# Appendix: Runaway time of a voltage-pulsed microbolometer

A microbolometer pixel is read by a voltage pulse that starts at $t=0$. The following premises and conventions hold throughout.

- The pixel has one uniform temperature. Its rise above the temperature at $t=0$ is $\theta(t)$, so $\theta(0)=0$.
- The heat capacity $C$ of the pixel (in J/K) is constant.
- The voltage $V$ across the pixel is constant during the pulse, and the absorbed infrared power is set to zero.
- The temperature coefficient of resistance is $\dfrac{1}{R}\dfrac{dR}{d\theta}=-b$ with constant $b>0$: the resistance falls on heating.
- Heat loss to the surroundings is zero in Problems 1 to 3 and is added in Problem 4.

## Problem 1. From the coefficient to the equation of heating

Find the resistance $R(\theta)$ and the equation for $\theta(t)$. Show that one scale of temperature and one scale of time remove all parameters from it.

**Solution.** The definition of the coefficient reads $d(\ln R)/d\theta=-b$. Integration from $\theta=0$, where $R=R_0$, gives

$$R(\theta)=R_0\,e^{-b\theta}.$$

At constant voltage the Joule power is $V^2/R$. Without heat loss all of it raises the temperature:

$$C\,\frac{d\theta}{dt}=\frac{V^2}{R_0}\,e^{b\theta}.$$

The power grows with temperature, so the feedback is positive. Now set

$$u=b\theta,\qquad s=\frac{t}{t_r},\qquad t_r=\frac{R_0C}{bV^2}.$$

Then

$$\frac{du}{ds}=b\,t_r\,\frac{d\theta}{dt}=b\cdot\frac{R_0C}{bV^2}\cdot\frac{V^2}{R_0C}\,e^{u}=e^{u},\qquad u(0)=0.$$

The temperature scale is $1/b$ and the time scale is $t_r$.

## Problem 2. The temperature rise and its divergence

Solve the equation of Problem 1 and find the time at which the solution diverges.

**Solution.** Separate the variables and integrate from the start of the pulse:

$$s=\int_0^u e^{-v}\,dv=1-e^{-u}.$$

Solving for $u$ gives $u=-\ln(1-s)$, or in the original quantities

$$\boxed{\;\theta(t)=-\frac1b\,\ln\!\left(1-\frac{bV^2t}{R_0C}\right),\qquad 0\le t<t_r=\frac{R_0C}{bV^2}\;}$$

As $t$ approaches $t_r$ from below, the argument of the logarithm tends to zero and $\theta$ grows without bound. The runaway time is therefore $t_r$. It is finite because the integral of $e^{-v}$ from zero to infinity is finite.

The role of the feedback follows from a comparison with a pixel whose resistance stays at $R_0$. That pixel warms by $\theta_{\rm lin}=V^2t/(R_0C)=s/b$. The ratio of the two rises is

$$\frac{\theta}{\theta_{\rm lin}}=\frac{-\ln(1-s)}{s}=1+\frac{s}{2}+\frac{s^2}{3}+\dots$$

To first order in $s$, the feedback adds the fraction $t/(2t_r)$ to the rise.

The plot below shows both rises in units of $1/b$ against $t/t_r$, without heat loss; in these units the curves hold for every choice of $b$, $V$, $R_0$ and $C$. They start with the same slope, but the rise with feedback steepens sharply as $t$ approaches $t_r$, while the rise at constant resistance stays below $1/b$.

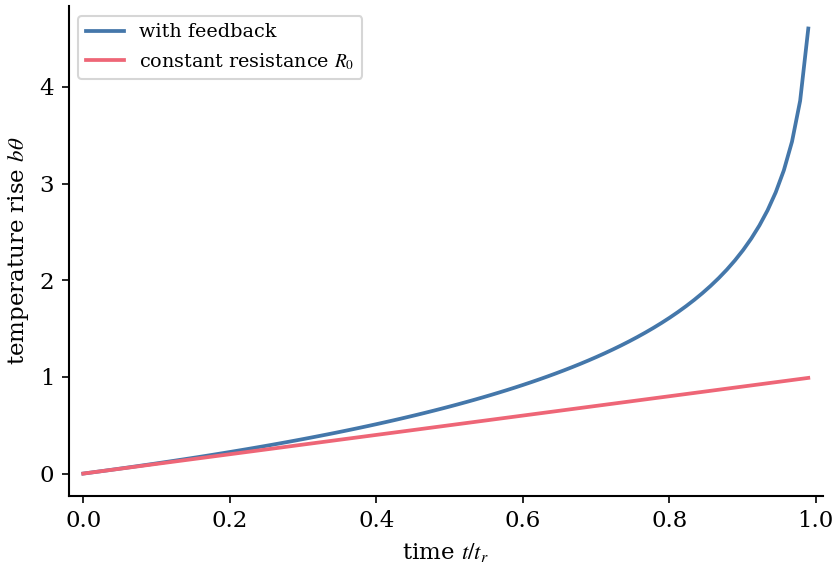

## Problem 3. Resistance, energy and the time to a finite rise

Find the resistance and the current during the pulse, and check the energy balance. Then find the time $t_m$ at which the rise reaches a chosen finite value $\theta_m$.

**Solution.** Problem 2 gives $e^{-b\theta}=1-t/t_r$. The resistance law turns this into

$$R(t)=R_0\left(1-\frac{t}{t_r}\right),\qquad I(t)=\frac{V}{R_0\,(1-t/t_r)}.$$

The resistance falls linearly in time, and its straight line meets zero at the runaway time. The energy delivered up to time $t$ is

$$\int_0^t\frac{V^2}{R(t')}\,dt'=-\frac{V^2t_r}{R_0}\ln\!\left(1-\frac{t}{t_r}\right)=-\frac{C}{b}\ln\!\left(1-\frac{t}{t_r}\right)=C\theta(t),$$

where $V^2t_r/R_0=C/b$ was used. This is the heat stored in the pixel, as the balance requires.

Setting $\theta=\theta_m$ gives

$$t_m=t_r\left(1-e^{-b\theta_m}\right).$$

This time depends on the resistance law between $0$ and $\theta_m$ alone. The derivation of the runaway time $t_r$, by contrast, uses the exponential law at every temperature rise $\theta\ge0$. For $\theta_m=1/b$ the time is $t_r(1-1/e)$, so a rise by one temperature scale already takes up the larger part of the runaway time.

## Problem 4. Heat loss through the legs

The pixel now loses the power $G\theta$ to surroundings held at the initial temperature, with a constant thermal conductance $G>0$. Find the condition for runaway under a pulse of unlimited length, and the new runaway time.

**Solution.** The balance becomes $C\,d\theta/dt=(V^2/R_0)e^{b\theta}-G\theta$. In the variables of Problem 1 it reads

$$\frac{du}{ds}=e^u-g\,u,\qquad g=\frac{G\,t_r}{C}=\frac{t_r}{\tau},\qquad \tau=\frac{C}{G}.$$

*Condition.* For $u>0$ the function $e^u/u$ has the derivative $e^u(u-1)/u^2$. Its minimum lies at $u=1$ and equals $e$.

- If $g<e$, the right-hand side is positive at every $u\ge0$, and the temperature keeps rising.
- If $g\ge e$, the right-hand side vanishes at some $u_1\le1$. The solution that starts at $u=0$ approaches the smallest such $u_1$ and does not cross it.

Runaway thus requires $g<e$, which is a condition on the voltage:

$$V>V_{\rm th}=\sqrt{\frac{G R_0}{e\,b}}.$$

*Time.* For $g<e$ the runaway time is

$$t_\infty=t_r\int_0^\infty\frac{du}{e^u-gu}.$$

Write the integrand as $e^{-u}/(1-g\,u\,e^{-u})$. Since $0\le g\,u\,e^{-u}\le g/e<1$, it expands in a geometric series. All terms are non-negative, so the series may be integrated term by term. With $\int_0^\infty u^n e^{-(n+1)u}\,du=n!/(n+1)^{n+1}$,

$$t_\infty=t_r\sum_{n=0}^{\infty}\frac{n!}{(n+1)^{n+1}}\,g^n=t_r\left(1+\frac g4+\frac{2g^2}{27}+\dots\right).$$

The term $n=0$ is the result of Problem 2, and every further term is positive. Heat loss therefore delays the runaway.

The same holds for each finite rise. The time to reach $u$ is $t_r\int_0^u dv/(e^v-gv)$, which exceeds the loss-free time $t_r\int_0^u e^{-v}dv$. At a given time, the formula of Problem 2 is thus an upper bound on the temperature rise.

## Problem 5. A vanadium oxide pixel under a short pulse

A model vanadium oxide pixel has $b=$ 0.02 K⁻¹, a coefficient of 2 percent per kelvin in magnitude, and is pulsed for $t_p=$ 5 µs. The other parameters are assumed:

- initial resistance $R_0=$ 10⁵ Ω
- heat capacity $C=$ 2 × 10⁻¹⁰ J/K
- pulse voltage $V=$ 2 V
- leg conductance $G=$ 5 × 10⁻⁸ W/K

Find the runaway time, the temperature rise at the end of the pulse and the effect of heat loss. Find also the time to an assumed ceiling of $\theta_m=$ 50 K, and the voltage at which the loss-free runaway would fall at the end of the pulse.

**Solution.** The initial Joule power is $V^2/R_0=$ 4.00 × 10⁻⁵ W. The runaway time without loss is

$$t_r=\frac{R_0C}{bV^2},$$

which equals 250 µs. The pulse ends at the fraction $s_p=t_p/t_r=$ 0.0200 of this time, so the formula of Problem 2 applies during the whole pulse.

| Quantity | Formula | Value |
|---|---|---|
| Rise at constant resistance | $V^2t_p/(R_0C)$ | 1.000 K |
| Rise with feedback | $-\ln(1-s_p)/b$ | 1.010 K |
| Resistance at the end of the pulse | $R_0(1-s_p)$ | 98000 Ω |
| Time to the assumed ceiling | $t_r(1-e^{-b\theta_m})$ | 158 µs |

The feedback raises the end temperature rise by 1.01 percent of the constant-resistance value.

*Heat loss.* The thermal time constant is $\tau=C/G=$ 4000 µs, which gives $g=t_r/\tau=$ 0.0625. This is below $e$, so a pulse of unlimited length at this voltage leads to runaway. The threshold voltage is $V_{\rm th}=$ 0.303 V. With loss the runaway time becomes $t_\infty=$ 254.0 µs, compared with 250.0 µs without it. The rise that the loss-free pixel has at the end of the pulse is reached 3.1 ns later when loss is included and the voltage stays on.

*Voltage for runaway at the end of the pulse.* Setting $t_r=t_p$ in the loss-free result gives

$$V_r=\sqrt{\frac{R_0C}{b\,t_p}},$$

which equals 14.1 V. The chosen pulse voltage lies below it. Since $t_r$ varies as $V^{-2}$, doubling the pulse voltage shortens the loss-free runaway time to one quarter.

These values belong to the model pixel with its assumed $R_0$, $C$, $V$ and $G$. For another pixel that meets the same premises, the loss-free margin follows from the single ratio $t_p/t_r=bV^2t_p/(R_0C)$, which must stay below one.